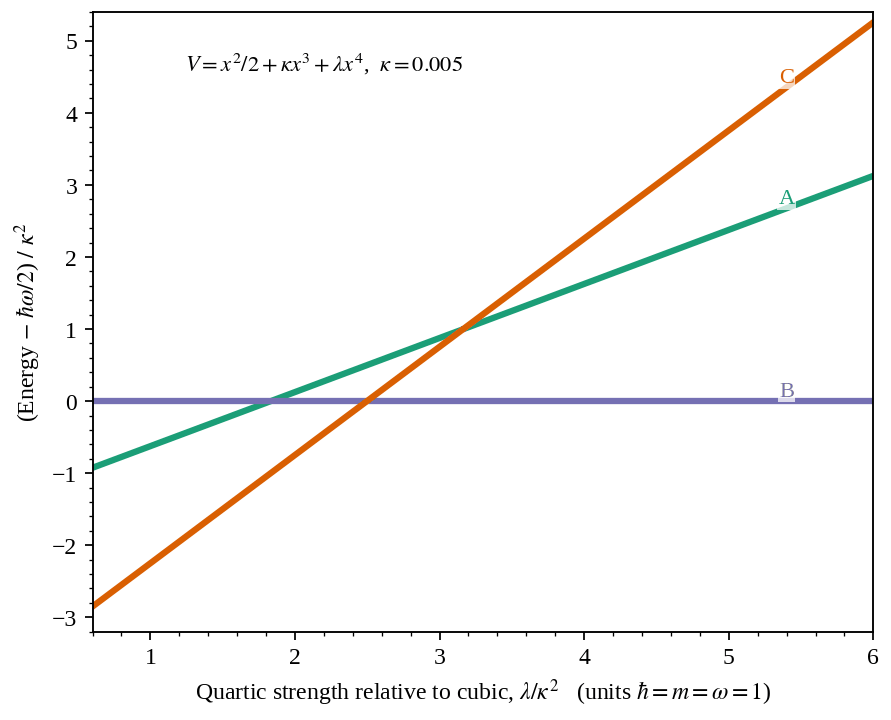

Start with the flat line, B. That is the zero-point energy of a harmonic oscillator, $\hbar\omega/2$, and everything here is measured from it. Our particle sits in a slightly spoiled well, with a cubic term of strength $\kappa$ and a quartic term of strength $\lambda$. Its levels $E_0$ and $E_1$ come from diagonalizing the Hamiltonian. Teal, A, is the true zero-point energy $E_0$. Orange, C, is half the first transition energy, $(E_1-E_0)/2$, which you might get from a spectrum.

In a harmonic well all three are the same. Here the lines meet only in pairs, and they enclose a small triangle. Why does it exist?

Take the corner where teal crosses B. The zero-point shift vanishes there, though the well is still anharmonic. The quartic term steepens the walls and lifts the ground state. The cubic term mixes in higher states and pushes it down. At this corner the two cancel. Now look straight down to orange: it's well below zero. The cancellation has worked for one level and not for the spacing.

To see why, let's separate the two pushes. The slopes belong to the quartic term. Orange climbs from zero at 2.5 to about 5.25 at the right edge, so its slope is $5.25/3.5=1.5$. Teal's slope is half that, 0.75.

The cubic push is what remains at $\lambda=0$, just off the left side of the plot. Run the straight lines back from their zeros. Orange arrives at $-1.5\times2.5=-3.75$. Teal, with its zero near 1.8, arrives at about $-0.75\times1.8\approx-1.4$.

So the quartic term moves orange twice as far as teal, but the cubic term moves it nearly three times as far. That mismatch holds the triangle open. If both ratios were equal, one value of $\lambda$ would cancel both shifts, and all three lines would pass through a single point on B.

Behind it are the levels themselves. To leading order, the quartic term shifts $E_1$ five times as much as $E_0$; the cubic term shifts it $71/11$ times as much, about six and a half. The excited state feels both terms more strongly, but not in the same proportion.

Now go to the top corner, where orange meets teal. Here half the transition energy really is the zero-point energy. Read the height, please. It isn't zero, so neither quantity is harmonic. They agree because $E_1=3E_0$, which only requires the net shift of $E_1$ to be three times that of $E_0$. The error vanishes while the shifts survive.

With stronger anharmonicity, higher orders would move this corner. Here $\kappa$ is only 0.005, and the lines are straight to the eye.